# Taking the Ti/N₂ process from 1 A to 5 A

Dear colleague, multiply the nitrogen flow and the nitrogen partial pressure by five, and leave the pump as it is. In the Berg model this carries every steady state at 1 A into a steady state at 5 A with the same target coverage and film composition. Both fold flows grow fivefold, and the pumping speed that removes the hysteresis stays put. Below I derive this, work out the limits, and show how implanted nitrogen breaks the rule.

## Premises and balances

The currents are ion currents $I$, spread evenly over a target of area $A_t$, so $N=I/e$ ions arrive per second. Ion energy, gas temperature $T$, yields and sticking coefficients stay fixed. All sputtered material lands on a collector of area $A_c$. Nitrogen reaches the surfaces from the gas as molecules of mass $m$, with flux

$$F=\frac{p}{k_BT}\,w,\qquad w=\sqrt{\frac{k_BT}{2\pi m}} .$$

Each molecule brings two atoms. They stick to bare metal with probability $\alpha_t$ (target) or $\alpha_c$ (collector), and do not stick to nitride. Let $\theta_t$ and $\theta_c$ be the nitride fractions of the two surfaces. One ion removes $Y_m$ Ti atoms from metal or $Y_c$ TiN units from nitride.

On the target, nitrogen uptake equals nitrogen removal:

$$2\alpha_tFA_t(1-\theta_t)=NY_c\theta_t .$$

The growing film has the N/Ti ratio $\theta_c$. Equating it to the ratio of the arriving atoms gives

$$(1-\theta_c)\left[NY_c\theta_t+2\alpha_cFA_c\right]=NY_m(1-\theta_t)\theta_c .$$

The supplied flow $Q$, in molecules per second, goes to the target, the collector and a pump of speed $S$:

$$Q=\alpha_tFA_t(1-\theta_t)+\alpha_cFA_c(1-\theta_c)+\frac{Sp}{k_BT}.$$

## Dimensional analysis

At fixed coverages, every term above is linear in one of $Q$, $p$ and $N$. Multiplying all three by the same factor leaves the equations satisfied. We may therefore treat "number of particles" as a dimension beside length and time. The seven quantities $Q$, $N$, $p/k_BT$, $S$, $w$, $A_t$, $A_c$ then form four groups:

$$\frac QN,\qquad \frac{pwA_t}{k_BTN},\qquad \frac{S}{wA_t},\qquad \frac{A_c}{A_t}.$$

The current enters the first two. At fixed $S$ and geometry the steady curve is thus a relation between $Q/I$ and $p/I$. A critical pumping speed can depend on $w$, the areas, $N$ and pure numbers. Among these $N$ alone carries the particle dimension, so it must drop out.

For the algebra, absorb the pure numbers:

$$x=\frac{2\alpha_tA_twp}{k_BTY_cN},\quad q=\frac{2Q}{Y_cN},\quad g=\frac{\alpha_cA_c}{\alpha_tA_t},\quad r=\frac{Y_m}{Y_c},\quad s=\frac{S}{\alpha_tA_tw}.$$

The balances give $\theta_t=x/(1+x)$ and

$$\theta_c=\frac{x(1+g+gx)}{D},\qquad D=r+(1+g)x+gx^2 ,$$

and the flow equation becomes

$$q(x)=q_0(x)+sx,\qquad q_0(x)=\frac{x}{1+x}+\frac{grx}{D}.$$

The titanium arriving at the collector is $N[Y_m(1-\theta_t)+Y_c\theta_t]$ per second. At fixed $x$ it grows in proportion to $I$, while $\theta_c$ stays the same.

## When there is a fold

The slope is $q'(x)=s-G(x)$, with

$$G(x)=\frac{gr(gx^2-r)}{D^2}-\frac1{(1+x)^2}.$$

Let the coverages follow the pressure without delay. The gas balance then makes a pressure disturbance grow where $q'<0$ and decay where $q'>0$. At controlled flow, the falling part of the curve is unstable, and its ends are the folds.

**No fold for $r\le1$.** Since $D>gx(1+x)$,

$$gr(gx^2-r)(1+x)^2<r\,[gx(1+x)]^2<D^2 ,$$

so $G<0$ and the curve rises for every $s\ge0$.

**Folds for $r>1$ at small enough $s$.** The product $(1+x)^2D^2G$ is the polynomial

$$g^2(r-1)x^4+2g[g(r-1)-1]x^3+[g^2r-gr^2-(1+g)^2-2gr]x^2-2r(gr+1+g)x-(1+g)r^2 .$$

If the cubic coefficient is not positive, then $gr\le1+g$, and the quadratic coefficient is negative. The signs therefore change once, and by Descartes' rule $G$ has one positive zero $x_0$. It is negative below $x_0$, positive above, and tends to zero at infinity. Its maximum

$$s_c(g,r)=\max_xG(x)$$

is positive. The curve has folds for $0<s<s_c$ and none for $s\ge s_c$, so the critical pumping speed is

$$S_c=\alpha_tA_tw\,s_c(g,r),$$

which contains no current.

## Limits of the critical pumping speed

**Small collector, $g\to0$.** Put $x=y/g$ and expand at fixed $y$:

$$\frac{G}{g^2}=\frac r{(1+y)^2}-\frac1{y^2}+g\left\{\frac2{y^3}-\frac r{(1+y)^2}\left[\frac r{y^2}+\frac{2(r+y)}{y(1+y)}\right]\right\}+O(g^2).$$

With $\rho=r^{1/3}$, the leading part peaks at $y=1/(\rho-1)$. At a maximum the first correction may be evaluated at the unshifted position, which gives

$$s_c=g^2(\rho-1)^3\left[1-gr(\rho-1)(\rho+2)+O(g^2)\right].$$

In this limit $S_c$ grows as $A_c^2/A_t$.

**Large collector, $g\to\infty$.** The maximum moves to small $x$ with $gx$ large. There

$$G\simeq(r-1)(1-2x)-\frac{r^2}{gx^2}.$$

Setting the derivative to zero gives $x_g=[r^2/(g(r-1))]^{1/3}$, and the two losses add up to

$$s_c\simeq(r-1)(1-3x_g).$$

The limit $S_c\to(r-1)\alpha_tA_tw$ no longer depends on the collector.

**Nearly equal yields, $r\to1^+$ at fixed $g$.** The maximum moves to large $x$, where

$$G\simeq\frac{r-1}{x^2}-\frac{2}{x^3}\left[\frac1g+\frac{(1+g)(r-1)}g\right]+\frac{3(1+g)}{g^2x^4}.$$

For $(1+g)(r-1)\ll1$ the bracket reduces to $1/g$, and the leading part $(r-1)/x^2-2/(gx^3)$ peaks at $x=3/[g(r-1)]$. The remaining terms, evaluated there, give the first correction:

$$s_c\simeq\frac{g^2(r-1)^3}{27}\left[1-(1+g)(r-1)\right].$$

**Very unequal yields, $r\to\infty$ at fixed $g$.** With $x=\xi\sqrt{r/g}$,

$$G\simeq g\,\frac{\xi^2-1}{(1+\xi^2)^2}\left[1-\frac{2(1+g)\xi}{\sqrt{gr}\,(1+\xi^2)}\right].$$

The leading factor peaks at $\xi^2=3$ with the value $1/8$, so

$$s_c\simeq\frac g8\left[1-\frac{\sqrt3}{2}\,\frac{1+g}{\sqrt{gr}}\right].$$

Here $S_c\to\alpha_cA_cw/8$, and the target area has dropped out.

**Crossovers.** I place each one where the first correction would equal the leading term:

- The small-collector form ends near $g_-=1/[r(\rho-1)(\rho+2)]$.
- The large-collector form begins near $g_+=27r^2/(r-1)$.
- The equal-yield form ends near $r-1=1/(1+g)$.
- The large-$r$ form begins near $r_+=3(1+g)^2/(4g)$.

## Limits in pumping speed, pressure and current

For small and large $x$,

$$q=(1+g+s)x-\left[1+\frac{g(1+g)}r\right]x^2+O(x^3),$$

$$q=sx+1+\frac{r-1}x+\frac1{x^2}\left[1-\frac{r(1+g)}g\right]+O(x^{-3}).$$

The first is the metallic branch, the second the nitrided branch. The target is half covered at $x=1$.

**Weak pumping, $s\to0$, $r>1$.** The upper fold, where the metallic branch ends, tends to the maximum of $q_0$:

$$q_{\rm up}=q_0(x_0)+sx_0+O(s^2).$$

The lower fold, where the nitrided branch ends, follows from the large-$x$ form. Its minimum lies near $x=\sqrt{(r-1)/s}$:

$$q_{\rm low}=1+2\sqrt{s(r-1)}+\frac{s}{r-1}\left[1-\frac{r(1+g)}g\right]+O(s^{3/2}).$$

**Strong pumping, $s\to\infty$ at fixed $q$.** The pump takes nearly all the gas, and

$$x=\frac qs\left[1-\frac{1+g}s+O(s^{-2})\right].$$

**Current at fixed flow.** Since $q=2eQ/(Y_cI)$, a large current means small $q$, and $\theta_t\simeq q/(1+g+s)$ falls as $1/I$. A small current means large $q$, and the large-$x$ form gives

$$p\simeq\frac{k_BT}{S}\left(Q-\frac{Y_cI}{2e}\right).$$

The crossovers between these regimes are the folds read as currents. On lowering $I$, the metallic state is lost at $I=2eQ/(Y_cq_{\rm up})$. On raising $I$, the nitrided state is lost at the larger current $2eQ/(Y_cq_{\rm low})$.

## Numbers for the transfer

The following are assumed parameters of a model system, and the results are the model's: $T$ = 300 K, $A_t$ = 100 cm², $A_c$ = 2000 cm², $\alpha_t$ = 1, $\alpha_c$ = 1, $Y_m$ = 0.5, $Y_c$ = 0.05 and $S$ = 0.1 m³/s. The molecular mass is 28 amu. One sccm is the number of molecules in 1 cm³ of ideal gas at 1 atm and 273.15 K, supplied per minute.

These values give $g$ = 20, $r$ = 10 and $s$ = 0.0840. The maximum of $G$ is $s_c$ = 0.776, so $S_c$ = 0.924 m³/s at both currents. The assumed pump is below this, and the process has hysteresis. In the polynomial $(1+x)^2D^2q'$ the coefficients of $x^0$ to $x^6$ have the signs $+,+,-,-,-,+,+$. Two sign changes allow at most two folds, and both are found: $x$ = 0.810 with $q_{\rm up}$ = 4.55, and $x$ = 9.20 with $q_{\rm low}$ = 2.65.

| Quantity | 1 A | 5 A |
|---|---|---|
| Nitrogen pressure at $x=1$ (Pa) | 5.43 × 10⁻⁴ | 0.00271 |
| Flow at upper fold (sccm) | 1.59 | 7.93 |
| Pressure at upper fold (Pa) | 4.40 × 10⁻⁴ | 0.00220 |
| Flow at lower fold (sccm) | 0.922 | 4.61 |
| Pressure at lower fold (Pa) | 0.00499 | 0.0250 |
| Critical pumping speed (m³/s) | 0.924 | 0.924 |

The weak-pumping formulas, cut after the terms written above, give $q_{\rm up}$ = 4.55 and $q_{\rm low}$ = 2.65.

For $s_c$ the crossovers are $g_-$ = 0.0209, $g_+$ = 300, $1/(1+g)$ = 0.0476 and $r_+$ = 16.5. Your model system lies between $g_-$ and $g_+$, with $r-1$ above $1/(1+g)$ and $r$ below $r_+$. It belongs to none of the four limits, so take $s_c$ from the full maximum.

Now suppose you run at 1 A halfway between the fold flows, at 1.25 sccm, and raise the current without touching the flow. The nitrided state disappears at 1.36 A. At 5 A, $q$ has fallen to 0.720, below $q_{\rm low}$, and one steady state is left. It has $\theta_t$ = 0.0355 and a film ratio N/Ti of 0.0740. To keep the 1 A state, set the flow to 6.27 sccm and multiply the pressure set point by five as well.

The nitrogen flow $Q$ is plotted against the nitrogen pressure $p$ for 1 A and 5 A, with the pumping speed held at 0.1 m³/s and the other model parameters as above. Each curve rises to the upper fold, falls to the lower fold and rises again. From the lower to the higher current, both folds move to fivefold flow and fivefold pressure.

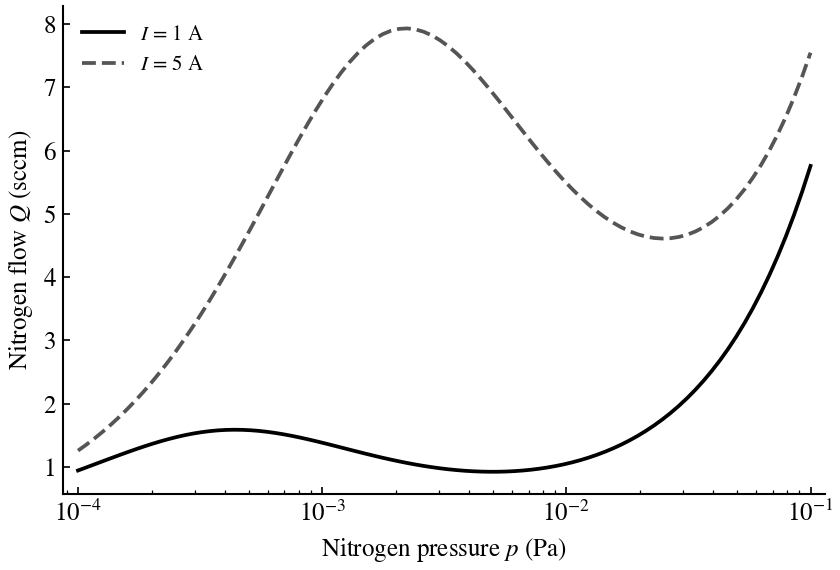

## What implantation does to the rule

Let a fraction $p/p_g$ of the ions be N₂⁺, with $p_g$ the fixed working-gas pressure and $p\ll p_g$. Let their two atoms bind when they strike bare metal and return to the gas otherwise, with unchanged yields. The target balance gains the term $2N(p/p_g)(1-\theta_t)$. Its ratio to the gas uptake is

$$\kappa=\frac{k_BTN}{\alpha_tA_twp_g},$$

which is proportional to the current. Hence $\theta_t=X/(1+X)$ with $X=(1+\kappa)x$.

In steady state the target's total nitrogen uptake is still $NY_c\theta_t$. The flow equation therefore keeps its form in the variable $X$, with

$$g\to\frac g{1+\kappa},\qquad s\to\frac s{1+\kappa},$$

and the critical pumping speed becomes

$$S_c(\kappa)=\alpha_tA_tw\,(1+\kappa)\,s_c\!\left(\frac g{1+\kappa},r\right).$$

The limits above show where this leads. For $g\to\infty$, $S_c$ grows as $1+\kappa$. For $g\to0$ it falls as $1/(1+\kappa)$. For $r\to\infty$ the leading term does not change. For small $\kappa$,

$$\frac{S_c(\kappa)}{S_c(0)}=1+(1-\varepsilon)\kappa+O(\kappa^2),\qquad \varepsilon=\frac{\partial\ln s_c}{\partial\ln g}.$$

With an assumed $p_g$ of 0.5 Pa, $\kappa$ is 0.0434 at 1 A and 0.217 at 5 A, and $1-\varepsilon$ = 0.316. The critical pumping speed rises from 0.936 m³/s at 1 A to 0.980 m³/s at 5 A. The upper fold flow changes by a factor of 4.81 instead of 5. The strict fivefold rule thus rests on the absence of this implantation term, and $\kappa$ measures the departure from it.